# The Deserno–Holm asymptotic error of the P3M mesh force

I want the root-mean-square force error made by the mesh part of a particle–particle particle–mesh (P3M) Ewald sum, as a closed expression in the mesh spacing $h$, the splitting parameter $\alpha$ and the assignment order $P$. I then compare it with the real-space truncation error to fix $\alpha$.

## 1. Premises and conventions

I use Gaussian units, so two charges have the energy $q_iq_j/r$. In SI units the quantity $Q_2$ below is replaced by $Q_2/4\pi\varepsilon_0$. Fourier transforms carry the kernel $e^{-i\mathbf k\cdot\mathbf r}$.

1. There are $N$ point charges of zero total charge in a periodic cube of side $L$ and volume $V=L^3$. I write $Q_2=\sum_i q_i^2$ and require $\sum_i q_i^4\ll Q_2^2$. The term $\mathbf k=0$ is omitted from the potential (conducting boundary).
2. The positions are independent and uniformly distributed in the cube. Angle brackets denote the average over them.
3. The mesh has $M^3$ points $\mathbf r_p$ with spacing $h=L/M$, and $M$ is odd. The same B-spline of order $P$ assigns the charges and interpolates the field.
4. The field is obtained by multiplying the mesh potential by $-i\mathbf k$ in Fourier space. The influence function is the one that minimises the mean square force error.
5. The mesh is fine and the box is large, $h\alpha\ll1$ and $\alpha L\gg1$, at fixed $P$.
6. The real-space cutoff $r_c$ satisfies $\alpha r_c\gg1$ and $\alpha^2(L^2-4r_c^2)\gg1$. This premise enters in Section 8.

The Ewald splitting is

$$\frac1r=\frac{\operatorname{erfc}(\alpha r)}{r}+\frac{\operatorname{erf}(\alpha r)}{r}.$$

The second term is the potential of the unit Gaussian charge $(\alpha/\sqrt\pi)^3e^{-\alpha^2r^2}$, whose transform is $e^{-k^2/4\alpha^2}$. By Poisson's equation the transform of that potential is

$$\phi(k)=\frac{4\pi}{k^2}\,e^{-k^2/4\alpha^2},$$

and I set $\phi(0)=0$ by premise 1. The force that the mesh should reproduce, acting on a unit charge at $\mathbf r_1$ and caused by a unit charge at $\mathbf r_2$ and its images, is minus the gradient of the periodic potential:

$$\mathbf f_{\rm ref}(\mathbf r_1,\mathbf r_2)=\frac1V\sum_{\mathbf k}(-i\mathbf k)\,\phi(k)\,e^{i\mathbf k\cdot(\mathbf r_1-\mathbf r_2)}.\tag{1}$$

The sum runs over $\mathbf k=2\pi\mathbf l/L$ with integer vectors $\mathbf l$.

## 2. The mesh force between two charges

Let $B$ be the set of wave vectors with $|l_\mu|\le(M-1)/2$ for $\mu=x,y,z$. Because $M$ is odd, $B$ is symmetric under $\mathbf k\to-\mathbf k$. Every wave vector of the box can be written in one way as

$$\mathbf k_{\mathbf n}=\mathbf k+\frac{2\pi}{h}\mathbf n,\qquad \mathbf k\in B,$$

with an integer vector $\mathbf n$. The vectors with $\mathbf n\ne0$ are the aliases of $\mathbf k$: their plane waves take the same values on the mesh points.

The assignment function $W(\mathbf r)$ is a product of three one-dimensional B-splines. Each is the convolution of $P$ boxes of width $h$, normalised to the integral $h$. By the convolution theorem the transform of $W$ is $h^3U(\mathbf k)$, with

$$U(\mathbf k)=\prod_\mu\left(\frac{\sin z_\mu}{z_\mu}\right)^P,\qquad z_\mu=\frac{k_\mu h}{2}.$$

The periodically continued function is therefore $W(\mathbf r)=M^{-3}\sum_{\mathbf k'}U(\mathbf k')e^{i\mathbf k'\cdot\mathbf r}$, and it is even. The mesh sum $\sum_pe^{i(\mathbf k-\mathbf k')\cdot\mathbf r_p}$ equals $M^3$ when $\mathbf k'$ is one of the $\mathbf k_{\mathbf n}$ and vanishes otherwise. With $U_{\mathbf n}=U(\mathbf k_{\mathbf n})$ this gives

$$A(\mathbf k,\mathbf r)\equiv\sum_pW(\mathbf r-\mathbf r_p)\,e^{i\mathbf k\cdot\mathbf r_p}=\sum_{\mathbf n}U_{\mathbf n}\,e^{i\mathbf k_{\mathbf n}\cdot\mathbf r}.\tag{2}$$

Now I follow a unit charge at $\mathbf r_2$ through the algorithm. It puts the charge $W(\mathbf r_2-\mathbf r_p)$ on each mesh point, and the discrete transform of these charges is $A^*(\mathbf k,\mathbf r_2)$. Multiplication by a real, even influence function $G(\mathbf k)$ gives the potential, and multiplication by $-i\mathbf k$ gives the field. Back on the mesh the field is

$$\mathbf E(\mathbf r_p)=\frac1V\sum_{\mathbf k\in B}(-i\mathbf k)\,G(\mathbf k)\,A^*(\mathbf k,\mathbf r_2)\,e^{i\mathbf k\cdot\mathbf r_p}.$$

Interpolating to $\mathbf r_1$ with the weights $W(\mathbf r_1-\mathbf r_p)$ and using (2) once more, I obtain

$$\mathbf f(\mathbf r_1,\mathbf r_2)=\frac1V\sum_{\mathbf k\in B}(-i\mathbf k)\,G(\mathbf k)\,A(\mathbf k,\mathbf r_1)\,A^*(\mathbf k,\mathbf r_2).\tag{3}$$

At $\mathbf r_1=\mathbf r_2$ the summand is $\mathbf k$ times an even function of $\mathbf k$, so the sum vanishes. A charge exerts no mesh force on itself, and the same argument applies to (1).

## 3. From the pair error to the error per particle

I define the pair error $\boldsymbol\chi=\mathbf f-\mathbf f_{\rm ref}$ and its measure

$$\mathcal E=\frac1V\int_Vd^3r_1\int_Vd^3r_2\,|\boldsymbol\chi(\mathbf r_1,\mathbf r_2)|^2=V\langle|\boldsymbol\chi|^2\rangle,\tag{4}$$

which is an inverse length. The algorithm is linear in the charges and has no self-force, so the error of the force on particle $i$ is

$$\delta\mathbf F_i=q_i\sum_{j\ne i}q_j\,\boldsymbol\chi(\mathbf r_i,\mathbf r_j).$$

Its square contains cross terms $\boldsymbol\chi(\mathbf r_i,\mathbf r_j)\cdot\boldsymbol\chi(\mathbf r_i,\mathbf r_{j'})$ with $j\ne j'$. By premise 2 I can average over $\mathbf r_j$ while the other positions stay fixed. Neither (1) nor (3) has a Fourier component that is constant in the source position, because that component would need $\mathbf k=0$, where the factor $\mathbf k$ vanishes. The cross terms thus average to zero, and

$$\langle|\delta\mathbf F_i|^2\rangle=q_i^2\,(Q_2-q_i^2)\,\frac{\mathcal E}{V}.$$

Averaging over the particles gives $(Q_2^2-\sum_iq_i^4)\,\mathcal E/NV$. Premise 1 lets me drop the fourth powers, so that

$$\Delta F\equiv\left[\frac1N\sum_i\langle|\delta\mathbf F_i|^2\rangle\right]^{1/2}=Q_2\sqrt{\frac{\mathcal E}{NV}}.\tag{5}$$

The many-particle problem is reduced to finding $\mathcal E$.

## 4. The optimal influence function

I insert (2) into (3), write the sum in (1) as a sum over $B$ and over aliases, and abbreviate $\phi_{\mathbf n}=\phi(|\mathbf k_{\mathbf n}|)$. Then

$$\boldsymbol\chi=\frac{-i}{V}\sum_{\mathbf k\in B}\sum_{\mathbf n,\mathbf n'}\left[\mathbf k\,G\,U_{\mathbf n}U_{\mathbf n'}-\delta_{\mathbf n\mathbf n'}\,\mathbf k_{\mathbf n}\phi_{\mathbf n}\right]e^{i\mathbf k_{\mathbf n}\cdot\mathbf r_1-i\mathbf k_{\mathbf n'}\cdot\mathbf r_2}.$$

Different triples $(\mathbf k,\mathbf n,\mathbf n')$ belong to orthogonal plane waves in $(\mathbf r_1,\mathbf r_2)$, each of squared norm $V^2$. By Parseval's theorem, $\mathcal E$ is $1/V$ times the sum of the squared brackets:

$$\mathcal E=\frac1V\sum_{\mathbf k\in B}\left[k^2G^2S^2-2GT+\sum_{\mathbf n}k_{\mathbf n}^2\phi_{\mathbf n}^2\right],$$

$$S=\sum_{\mathbf n}U_{\mathbf n}^2,\qquad T=\sum_{\mathbf n}U_{\mathbf n}^2\,(\mathbf k\cdot\mathbf k_{\mathbf n})\,\phi_{\mathbf n}.$$

Each value $G(\mathbf k)$ enters through its own quadratic. For $\mathbf k\ne0$ I complete the square:

$$k^2G^2S^2-2GT=k^2S^2\left(G-\frac{T}{k^2S^2}\right)^2-\frac{T^2}{k^2S^2}.$$

The minimum lies at $G=T/k^2S^2$, which is real and even as Section 2 required. With this choice

$$\mathcal E=\frac1V\sum_{\mathbf k\in B}\left[\sum_{\mathbf n}k_{\mathbf n}^2\phi_{\mathbf n}^2-\frac{T^2}{k^2S^2}\right],\tag{6}$$

where the second term is absent at $\mathbf k=0$. Premise 5 has not been used up to here.

## 5. Removing the aliases of the Gaussian

Every term of (6) contains a product $\phi_{\mathbf n}\phi_{\mathbf n'}$, and with it the factor $\exp[-(k_{\mathbf n}^2+k_{\mathbf n'}^2)/4\alpha^2]$. Apart from $\mathbf n=\mathbf n'=0$ there are two cases.

- If $\mathbf n=\mathbf n'\ne0$, the vector lies outside $B$, so $k_{\mathbf n}\ge\pi/h$.
- If $\mathbf n\ne\mathbf n'$, the two vectors differ by at least $2\pi/h$, and I use $k_{\mathbf n}^2+k_{\mathbf n'}^2\ge\tfrac12|\mathbf k_{\mathbf n}-\mathbf k_{\mathbf n'}|^2$.

In both cases $k_{\mathbf n}^2+k_{\mathbf n'}^2\ge2\pi^2/h^2$, and the Gaussian factor is at most

$$\eta=\exp\left[-\frac{\pi^2}{2(h\alpha)^2}\right].$$

The other factors are powers of wave numbers and ratios $U_{\mathbf n}^2/S\le1$, and the Gaussians make the alias sums converge. These terms therefore vanish faster than any power of $h\alpha$, and they do not contribute to a power series in $h\alpha$.

I keep $\mathbf n=\mathbf n'=0$, for which $T=U^2k^2\phi$, and find

$$\mathcal E\simeq\frac1V\sum_{\mathbf k\in B,\ \mathbf k\ne0}\frac{16\pi^2}{k^2}\,e^{-k^2/2\alpha^2}\left[1-\frac{U^4}{S^2}\right].\tag{7}$$

The aliases inside $S$ have to stay, because they fall off as powers. Without them the bracket would be zero.

## 6. Expanding the aliasing factor

Passing to an alias shifts $z_\mu$ by $\pi n_\mu$, which leaves $\sin^2z_\mu$ unchanged. The sum $S$ factorises over the three directions, and

$$\frac{S}{U^2}=\prod_\mu\left[1+s(z_\mu)\right],\qquad s(z)=\sum_{j\ne0}\left(\frac{z}{z+\pi j}\right)^{2P}.\tag{8}$$

Within $B$ I have $|z|<\pi/2$, so the binomial series

$$\left(\frac{z}{z+\pi j}\right)^{2P}=\sum_{r=0}^\infty(-1)^r\binom{2P+r-1}{r}\left(\frac{z}{\pi j}\right)^{2P+r}$$

converges absolutely and uniformly. Odd $r$ cancel between $j$ and $-j$. For $r=2m$ the sum over $j$ gives twice a Riemann zeta function. With the abbreviation $\nu=P+m$,

$$s(z)=\sum_{m=0}^\infty\sigma_m z^{2\nu},\qquad\sigma_m=2\binom{2\nu-1}{2m}\frac{\zeta(2\nu)}{\pi^{2\nu}}.\tag{9}$$

For $P=1$ the series starts with $z^2/3$. For $P=2$ it starts with $z^4/45+4z^6/189$.

Next I linearise the bracket of (7) in $u=\sum_\mu s(z_\mu)\ge0$. The product in (8) lies between $1+u$ and $e^u$, which gives

$$2u-3u^2\le1-\frac{1}{(1+u)^2}\le1-\frac{U^4}{S^2}\le1-e^{-2u}\le2u.$$

The bracket thus differs from $2u$ by at most $3u^2$, a quantity of order $(kh)^{4P}$. The term $m$ of (9) has the order $(kh)^{2P+2m}$, which is lower than that for $m\le P-1$. The linearised bracket therefore determines the first $P$ terms of the expansion, and this sets the upper limit of the sum:

$$1-\frac{U^4}{S^2}=2\sum_{m=0}^{P-1}\sigma_m\left(\frac h2\right)^{2\nu}\sum_\mu k_\mu^{2\nu}+O\!\left((kh)^{4P}\right).\tag{10}$$

## 7. Integration and result

The summand of (7) is bounded near $\mathbf k=0$, since (10) vanishes at least as $k^2$. It varies on the scale $\alpha$, while the wave vectors are spaced by $2\pi/L$. For $\alpha L\gg1$ it forms a Riemann sum, and I replace $V^{-1}\sum_{\mathbf k}$ by $\int d^3k/(2\pi)^3$. Extending the integral from $B$ to all of space adds terms with $k\ge\pi/h$, whose Gaussian factor is again at most $\eta$.

In polar coordinates the factor $k^2$ of the volume element cancels the $1/k^2$, and the constants combine to $4\pi\cdot16\pi^2/(2\pi)^3=8$. With an overbar for the average over directions,

$$\mathcal E\simeq8\int_0^\infty dk\,e^{-k^2/2\alpha^2}\;\overline{\left[1-U^4/S^2\right]}.$$

The three Cartesian directions contribute equally, each with

$$\overline{k_\mu^{2\nu}}=\frac{k^{2\nu}}{2}\int_0^\pi\cos^{2\nu}\theta\,\sin\theta\,d\theta=\frac{k^{2\nu}}{2\nu+1}.$$

The radial integral is a Gaussian moment:

$$\int_0^\infty k^{2\nu}e^{-k^2/2\alpha^2}dk=\frac{\sqrt{2\pi}}{2}\,(2\nu-1)!!\;\alpha^{2\nu+1}.$$

The numerical factors multiply to $8\cdot2\cdot3\cdot\tfrac12=24$. The remainder of (10) integrates in the same way to a term of order $\alpha(h\alpha)^{4P}$. Hence

$$\mathcal E\simeq\sqrt{2\pi}\,\alpha\,(h\alpha)^{2P}\sum_{m=0}^{P-1}a_m(h\alpha)^{2m},\tag{11}$$

$$a_m=\frac{24\,(2\nu-1)!!}{4^\nu(2\nu+1)}\,\sigma_m=\frac{48\,(2\nu-1)!!}{2\nu+1}\binom{2\nu-1}{2m}\frac{\zeta(2\nu)}{(2\pi)^{2\nu}}.\tag{12}$$

All the coefficients are positive. Inserting the zeta values at even integers gives, for the lowest orders:

| $P$ | $a_0$ | $a_1$ | $a_2$ |
|---|---|---|---|
| 1 | $2/3$ | | |
| 2 | $1/50$ | $5/294$ | |
| 3 | $1/588$ | 7/1440 | 21/3872 |

I put (11) into (5) and write $1/V=L/L^4$. The result is the Deserno–Holm formula

$$\boxed{\;\Delta F\simeq\frac{Q_2}{L^2}\,(h\alpha)^P\sqrt{\frac{\alpha L}{N}\sqrt{2\pi}\sum_{m=0}^{P-1}a_m(h\alpha)^{2m}}\;}\tag{13}$$

It holds under premises 1 to 5. In the large-box limit its relative remainder is of order $(h\alpha)^{2P}$. The leading term is

$$\Delta F\simeq(2\pi)^{1/4}\sqrt{a_0}\;\frac{Q_2}{\sqrt{NV}}\;h^P\alpha^{P+1/2}.$$

To this order, halving $h$ at fixed $\alpha$ divides the error by $2^P$. For charges $\pm q$ the factor $Q_2/\sqrt{NV}$ equals $q^2\sqrt{N/V}$, so at fixed density, $h$ and $\alpha$ the error is independent of the size of the box.

## 8. The real-space error and the choice of $\alpha$

The short-range part of the potential gives a pair force of magnitude

$$g(r)=\frac{\operatorname{erfc}(\alpha r)}{r^2}+\frac{2\alpha}{\sqrt\pi}\,\frac{e^{-\alpha^2r^2}}{r}.$$

The cutoff omits this force for every image beyond $r_c$. The omitted force is odd in the separation, so its average over the box vanishes, and the forces of a particle's own images cancel in pairs. The argument of Section 3 therefore applies again, with a new measure $\mathcal E_r$.

In the square of the image sum, the diagonal terms join into one integral over all space outside the cutoff. A product of two different images involves distances with $r^2+r'^2\ge L^2/2$. Its Gaussian factor is at most $e^{-\alpha^2L^2/2}$, against $e^{-2\alpha^2r_c^2}$ for the diagonal terms at the cutoff, and I drop it by premise 6. This leaves

$$\mathcal E_r\simeq4\pi\int_{r_c}^\infty r^2g(r)^2\,dr.\tag{14}$$

For $\alpha r\gg1$ I use $\operatorname{erfc}(\alpha r)\simeq e^{-\alpha^2r^2}/(\sqrt\pi\,\alpha r)$, so the first term of $g$ is smaller than the second by the factor $1/(2\alpha^2r^2)$. Keeping the second term and integrating by parts to leading order, I get

$$\mathcal E_r\simeq16\alpha^2\int_{r_c}^\infty e^{-2\alpha^2r^2}dr\simeq\frac{4}{r_c}\,e^{-2\alpha^2r_c^2},$$

$$\Delta F_r\simeq\frac{2Q_2}{\sqrt{Nr_cV}}\,e^{-\alpha^2r_c^2}.\tag{15}$$

As $\alpha$ grows, (13) rises monotonically from zero and (15) falls monotonically to zero. They cross at one value $\alpha_*$, where both equal $\Delta F_*$. In the condition $\mathcal E=\mathcal E_r$ the quantities $Q_2$, $N$ and $L$ do not appear. With $y=\alpha r_c$ it reads

$$\sqrt{2\pi}\;y\sum_{m=0}^{P-1}a_m\left(\frac{yh}{r_c}\right)^{2P+2m}=4e^{-2y^2}.\tag{16}$$

Thus $\alpha_*r_c$ is fixed by $P$ and the ratio $r_c/h$.

Keeping the term $m=0$ turns (16) into

$$y^{2P+1}e^{2y^2}=C,\qquad C=\frac{4}{\sqrt{2\pi}\,a_0}\left(\frac{r_c}{h}\right)^{2P}.$$

I set $b=(2P+1)/4$ and raise both sides to the power $1/2b$, which gives $y^2e^{y^2/b}=C^{1/2b}$. With the principal branch $W_0$ of the Lambert function, the solution is

$$\alpha_0=\frac1{r_c}\sqrt{b\,W_0\!\left(\frac{C^{1/2b}}{b}\right)}.\tag{17}$$

The terms dropped from the left side of (16) are positive, so $\alpha_0\ge\alpha_*$.

It remains to see in what sense the crossing is a good choice. The two errors add as vectors on each particle. By the triangle inequality for root-mean-square norms, the total error is at most $\Delta F+\Delta F_r$, whatever their correlation. At any other $\alpha$ one of the two errors exceeds $\Delta F_*$. The crossing therefore minimises the larger of the two, and the bound $2\Delta F_*$ is within a factor of 2 of the smallest value of the sum.

The minimum of the sum obeys a different condition. Differentiating (13) and (15) with respect to $\ln\alpha$ gives

$$2\alpha^2r_c^2\,\Delta F_r=p\,\Delta F,\qquad p=P+\frac12+\frac{\sum_m m\,a_m(h\alpha)^{2m}}{\sum_m a_m(h\alpha)^{2m}}.\tag{18}$$

If $2\alpha_*^2r_c^2>p$, the sum is still falling at the crossing.

## 9. Illustration: a model of the LiCl–KCl eutectic melt

I model the melt as $N$ = 1000 ions with assumed charges $\pm e$ and with independent positions, as in premise 2. An assumed LiCl mole fraction $x$ = 0.6 stands for the eutectic composition.

For the volume I start from the compiled lattice constants of the rock-salt solids at room temperature, 5.14 Å for LiCl and 6.29 Å for KCl (listed by Wikipedia). The cubic cell holds four ion pairs. I average the volumes per pair by mole fraction and multiply by an assumed expansion factor $\lambda$ = 1.25 for the liquid:

$$V=\frac N2\,\lambda\,\frac{x\,a_{\rm LiCl}^3+(1-x)\,a_{\rm KCl}^3}{4}.$$

This gives $L$ = 30.5 Å. The charge factor is $Ne^2/4\pi\varepsilon_0$ = 1.44 × 10⁴ eV Å. As a force scale I take the force $F_0$ between two unit charges at the distance $(V/N)^{1/3}$ = 3.05 Å, which is 1.55 eV/Å. I choose $r_c$ = 10 Å and $M$ = 27, so that $h$ = 1.13 Å, and I solve (16) for $P=2$ and $P=3$.

To check (13) at this box size, I also evaluate the sum (7) without expanding the bracket or passing to an integral over $\mathbf k$. Differentiating $\sum_j(z+\pi j)^{-2}=1/\sin^2z$ twice and four times gives

$$1+s=\left(\frac{z}{\sin z}\right)^4\left(1-\tfrac23\sin^2z\right)\qquad(P=2),$$

$$1+s=\left(\frac{z}{\sin z}\right)^6\left(1-\sin^2z+\tfrac2{15}\sin^4z\right)\qquad(P=3).$$

With $t_0=2\pi^2/(\alpha L)^2$, the identity $e^{-t_0|\mathbf l|^2}/|\mathbf l|^2=\int_{t_0}^\infty e^{-t|\mathbf l|^2}dt$ factorises (7) over the three directions:

$$\mathcal E\simeq\frac4L\int_{t_0}^\infty\left[\Theta_0(t)^3-\Theta_2(t)^3\right]dt,\qquad\Theta_\gamma(t)=\sum_{|l|\le(M-1)/2}\frac{e^{-tl^2}}{[1+s(\pi l/M)]^\gamma}.$$

I check (15) by integrating (14) numerically. Both checks are made at $\alpha_*$.

| Quantity | $P=2$ | $P=3$ |
|---|---|---|
| $\alpha_0$ from (17), in Å⁻¹ | 0.2153 | 0.2579 |
| $\alpha_*$ from (16), in Å⁻¹ | 0.2149 | 0.2561 |
| $h\alpha_*$ | 0.242 | 0.289 |
| $\alpha_*L$ | 6.55 | 7.80 |
| $\alpha_*r_c$ | 2.15 | 2.56 |
| $\Delta F_*$, in meV/Å | 16.9 | 2.43 |
| $\Delta F_*/F_0$, in percent | 1.09 | 0.156 |
| Mesh error from (7), divided by (13) | 1.007 | 1.001 |
| Real-space error from (14), divided by (15) | 1.065 | 1.048 |
| $\alpha$ from (18), in Å⁻¹ | 0.242 | 0.277 |
| Smallest $\Delta F+\Delta F_r$, divided by $2\Delta F_*$ | 0.82 | 0.83 |

The alias factor $\eta$ is larger for $P=3$, where it is 2.2 × 10⁻²⁶. The ratio of the two Gaussian factors compared in Section 8 is larger for $P=2$, where it is 5.1 × 10⁻⁶. For both orders, (13) agrees with the unexpanded mesh sum to within 2 percent, and (15) agrees with the integral (14) to within 10 percent.

The splitting parameter $\alpha$ is varied in the figure, which shows the mesh error (13), the real-space error (15) and their sum for the model melt at fixed $r_c$ = 10 Å and $h$ = 1.13 Å. The real-space error does not depend on $P$ and falls steeply, so it meets the lower mesh curve, that of $P=3$, at a larger $\alpha_*$ and a smaller error. Each sum is still falling at the crossing and reaches its minimum at 0.242 Å⁻¹ for $P=2$ and at 0.277 Å⁻¹ for $P=3$.

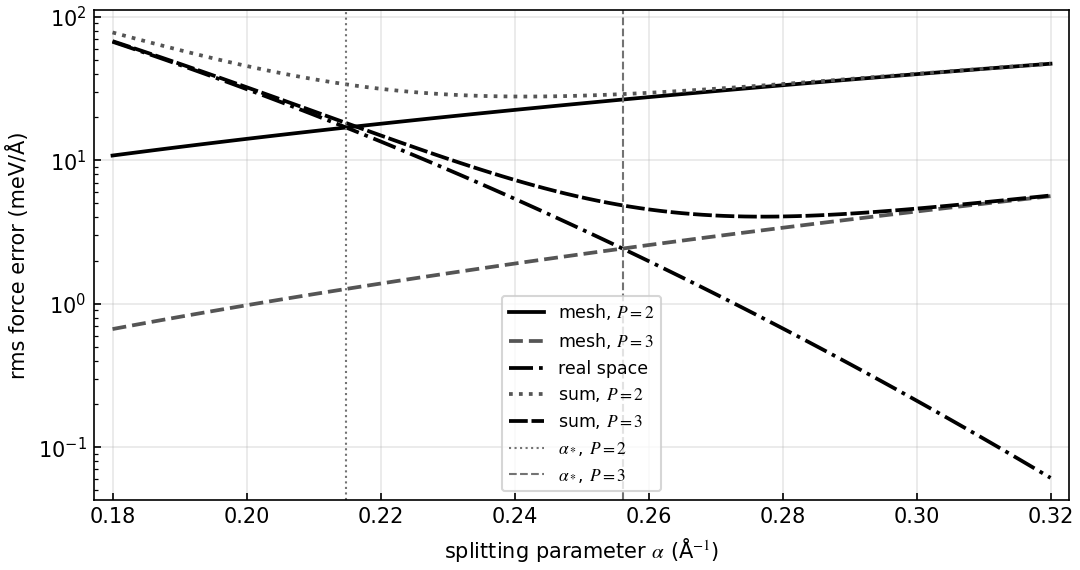

For this model, with its assumed density and independent positions, balancing the errors at $P=2$ gives $\alpha_*$ = 0.215 Å⁻¹ and a mesh error of 16.9 meV/Å. Raising the order to $P=3$ on the same mesh moves the balance to 0.256 Å⁻¹ and lowers the error by a factor of 7.0.